Splitting two competing doubles on a rectangle of four dots

THE QUESTION

Four quantum dots in silicon sit at the corners of a rectangle, with one orbital per dot and four electrons in all. I treat this as a model system. Two double excitations compete for the same electron pair. I replace the exponential of their sum by a product of separate exponentials, repeated n = 4 times. How does the error of the state respond, in sign and size, when I change one thing at a time?

(1) n goes from 4 to 8.
(2) The two factors are applied in reverse order.
(3) Both amplitudes are halved.
(4) The product is made symmetric.
(5) The hopping along y is raised until the rectangle acts as a square.
(6) The second double takes its electrons from another orbital.

In (1) to (4) the amplitudes are prescribed, with no re-optimisation after splitting. In (5) I recompute them for each rectangle.

THE MODEL

Hopping has matrix element −p along x and −q along y, with p > q > 0. Two electrons on one dot repel with energy U. My assumed values are p = 1 meV, q = 0.6 meV and U = 4 meV.

The four orbitals have amplitudes ±1/2 on the dots. Their energies are −p−q for φ1, −p+q for φ2, p−q for φ3 and p+q for φ4. The determinants I keep are

|0⟩ = φ1²φ2², |a⟩ = φ1²φ3², |b⟩ = φ1²φ4².

Both |a⟩ and |b⟩ arise by moving the φ2 pair, and that is the competition. Each determinant has half an electron of each spin on every dot, so all three have the same mean repulsion U. Relative to |0⟩, the diagonal energies are therefore 0, 4(p−q) and 4p. Moving a pair between two orbitals has matrix element v = U·4·(1/4)(1/4) = U/4, which couples every two of the three determinants.

Let E be the lowest eigenvalue of this 3×3 matrix, and let x_a and x_b be the coefficients of |a⟩ and |b⟩ divided by that of |0⟩. The second and third rows give

x_a = −v(4p−E−v)/D, x_b = −v(4(p−q)−E−v)/D,
D = (4(p−q)−E)(4p−E) − v².

THE UNSPLIT STATE

I define the real generators

G_a = |a⟩⟨0| − |0⟩⟨a|, G_b = |b⟩⟨0| − |0⟩⟨b|,
K1 = t1 G_a, K2 = t2 G_b, K = K1 + K2.

With θ = √(t1² + t2²) and the unit vector |u⟩ = (t1|a⟩ + t2|b⟩)/θ, K is a rotation in the plane of |0⟩ and |u⟩:

exp(K)|0⟩ = cos θ |0⟩ + sin θ |u⟩.

This equals the ground state of the 3×3 matrix if tan θ = √(x_a² + x_b²), t1 = θ x_a/tan θ and t2 = θ x_b/tan θ. For my rectangle t1 = −0.384, t2 = −0.124 and θ = 0.404.

THE SPLITTING ERROR

For fixed anti-Hermitian matrices K_μ and large enough n, with μ rising from left to right in the product, the Baker–Campbell–Hausdorff series gives

(∏ exp(K_μ/n))ⁿ = exp( Σ K_μ + (1/2n) Σ_{μ<ν} [K_μ,K_ν] + O(1/n²) ).

Here the product is exp(K1/n) exp(K2/n), so K2 acts first. The commutator is

[K1,K2] = t1t2 (|b⟩⟨a| − |a⟩⟨b|).

The exponent is thus wrong by a term of order t²/n. This term gives zero on |0⟩, however, because it needs |a⟩ or |b⟩ to act on. The state must first acquire an excited part, which costs one more power of t. I therefore expect a state error of order t³/n.

To get the factor, I expand the exponential to first order in the commutator:

δ = (1/2n) ∫₀¹ ds exp((1−s)K) [K1,K2] exp(sK)|0⟩.

Let |w⟩ = (t1|b⟩ − t2|a⟩)/θ, a unit vector orthogonal to |0⟩ and |u⟩. Then [K1,K2]|u⟩ = t1t2|w⟩ and K|w⟩ = 0. The integrand reduces to t1t2 sin(sθ)|w⟩, and

δ = β|w⟩, β = t1t2(1 − cos θ)/(2nθ) ≈ t1t2θ/(4n) for small θ.

The unsplit state has no component along |w⟩, so I use that component, β, as my signed measure of the error. Here t1 and t2 have the same sign, so β > 0 means that |b⟩ is too strong and |a⟩ too weak. This fits a simple picture: the double that acts first finds more of the reference, and the second finds it depleted.

This derivation used the amplitudes and the shared pair, but no property of the dots. The formula for β therefore holds equally for a rectangle of four hydrogen atoms with the same two pair excitations.

For n = 4 the formula gives β = 0.00118. Multiplying out the matrices gives 0.00110, which is my starting point below.

CHANGE 1: n FROM 4 TO 8

Reasoning. β goes as 1/n, so its sign stays and its size halves.

Calculation. The matrices give β = 5.71 × 10⁻⁴, which is 0.518 of the starting value. The ratio lies slightly above 1/2, and change 2 shows why.

CHANGE 2: REVERSED ORDER

Reasoning. The commutator changes sign, so β does too. Now |a⟩ is served first and comes out too strong. To leading order the size stays the same.

Calculation. I find β = −0.00126. The sign has flipped, but the size is larger than before. The next term of the series explains this:

(1/12n²) ( [K1,[K1,K2]] + [K2,[K2,K1]] ).

It does not change when K1 and K2 are exchanged. With [K1,[K1,K2]] = −t1²t2 G_b and [K2,[K1,K2]] = t1t2² G_a, it lowers t1 by t1t2²/(12n²) and t2 by t1²t2/(12n²). Along |w⟩ this adds

η = −t1t2(t1² − t2²) sin θ/(12θ²n²)

in both orders. For n = 4, η = −7.90 × 10⁻⁵, while the mean of the two computed β values is −7.90 × 10⁻⁵. Half their difference is 0.00118, in agreement with the leading formula. Since η is negative and falls as 1/n², it reduces the original β less at n = 8 than at n = 4. This accounts for the ratio above 1/2 in change 1.

CHANGE 3: BOTH AMPLITUDES HALVED

Reasoning. At small θ, β is cubic in the amplitudes. The sign stays and the size falls to 1/8. A count from the exponent alone, t²/n, would have suggested 1/4, but that count overlooks the zero on |0⟩.

Calculation. I find β = 1.39 × 10⁻⁴, a fraction 0.126 of the starting value. The factors are the same as in change 1, but applied four times instead of eight.

CHANGE 4: SYMMETRIC PRODUCT

Reasoning. I now use

( exp(K1/2n) exp(K2/n) exp(K1/2n) )ⁿ.

Reversing the order of the factors leaves each step unchanged, so the inverse of a step is the same step with both amplitudes negated. Its logarithm is then odd in the amplitudes, and the commutator term drops out. The first surviving correction to the exponent is

−(1/24n²)[K1,[K1,K2]] − (1/12n²)[K2,[K1,K2]] = (1/n²)( t1²t2 G_b/24 − t1t2² G_a/12 ).

This amounts to a small change of the two amplitudes. Its part along (t1,t2) changes θ by −t1²t2²/(24θn²). Its part across (t1,t2) is t1t2(t1² + 2t2²)/(24θn²), which enters the state with the factor sin θ/θ. For t1t2 > 0 the length of the state error is

d = t1t2/(24θn²) · √( t1²t2² + (sin θ/θ)²(t1² + 2t2²)² ).

It is of order t³/n²: the same power of t as before, with one more power of 1/n. The component along |w⟩ remains positive.

Calculation. For n = 4 the formula gives d = 5.51 × 10⁻⁵, and the matrices give 5.51 × 10⁻⁵. The length of the error of the plain product is 0.00110, so the symmetric form reduces it by a factor of 20.

The choice of the outer factor matters too. With K2 outside, t1² + 2t2² becomes 2t1² + t2². Because |t1| > |t2|, the error should grow, and its component along |w⟩ should change sign. The matrices give a length of 9.38 × 10⁻⁵ and a component of −9.26 × 10⁻⁵. In this model the larger amplitude belongs outside.

CHANGE 5: FROM RECTANGLE TO SQUARE

Reasoning. Raising q lowers the energy 4(p−q) of |a⟩, so t1 should grow in size. The fate of t2 follows from the third row of the matrix:

(4p − E)x_b = −v(1 + x_a).

The reference and |a⟩ feed |b⟩ with opposite signs. As x_a approaches −1, the two contributions cancel and t2 vanishes.

At q = p the vector |0⟩ − |a⟩ is an eigenvector with E = −v. It is the lowest one. In the remaining two-dimensional space, the matrix shifted by +v has diagonal elements 2v and 4p + v and off-diagonal element √2·v. Its trace is positive and its determinant is 8pv, so both other eigenvalues lie above −v. Hence t2 = 0 for the square, there is one factor left, and the splitting error is zero.

On the way there, the factors of t1t2θ/(4n) pull in different directions. For q = 0.8 meV, |t1| changes by a factor of 1.43, θ by 1.37 and |t2| by 0.596. Their product is 1.17, so I predict a modest rise before the fall to zero.

Calculation. At this q and n = 4 the matrices give β = 0.00126, which is 1.14 times the starting value. The stronger leading double outweighs the weaker competitor here, while at the square the competitor has disappeared.

How does the error pass from its rise to zero as the rectangle approaches the square? The plot shows β against q from the matrices and from the leading formula, with p = 1 meV, U = 4 meV and n = 4 held fixed and the amplitudes recomputed at each q. Both curves climb gradually to a maximum and then drop steeply to zero at q = p, with the matrix result slightly below the formula on the way.

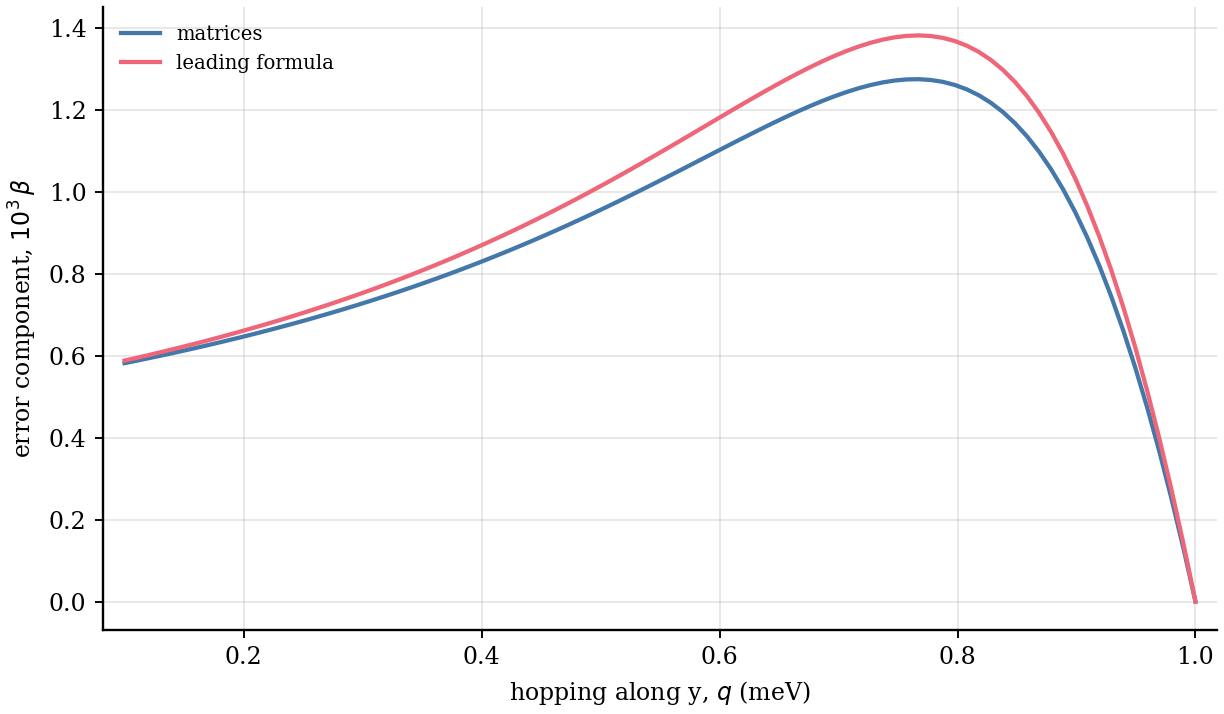

CHANGE 6: A COMPETITOR FROM ANOTHER PAIR

Reasoning. I replace φ2² → φ4² by φ1² → φ4² and keep φ2² → φ3². The two generators now act on disjoint sets of orbitals. Each is built from products of an even number of fermion operators, so they commute. Every commutator in the series vanishes, and the splitting error is zero for any n and either order.

Calculation. Let one two-state space record whether a pair is in φ2 or φ3, and another whether a pair is in φ1 or φ4. The generators are then t1 G⊗1 and t2 1⊗G, where G is the 2×2 rotation generator. Their products in the two orders are equal, so even n = 1 reproduces the unsplit exponential.

ANSWER

Change: effect on the splitting error
(1) n doubled: same sign, about half the size
(2) order reversed: opposite sign, same size to leading order
(3) amplitudes halved: same sign, about 1/8 of the size
(4) symmetric product, K1 outside: same sign, order t³/n² instead of t³/n
(5) towards the square: a rise at q = 0.8 meV, zero at q = p
(6) disjoint pairs: zero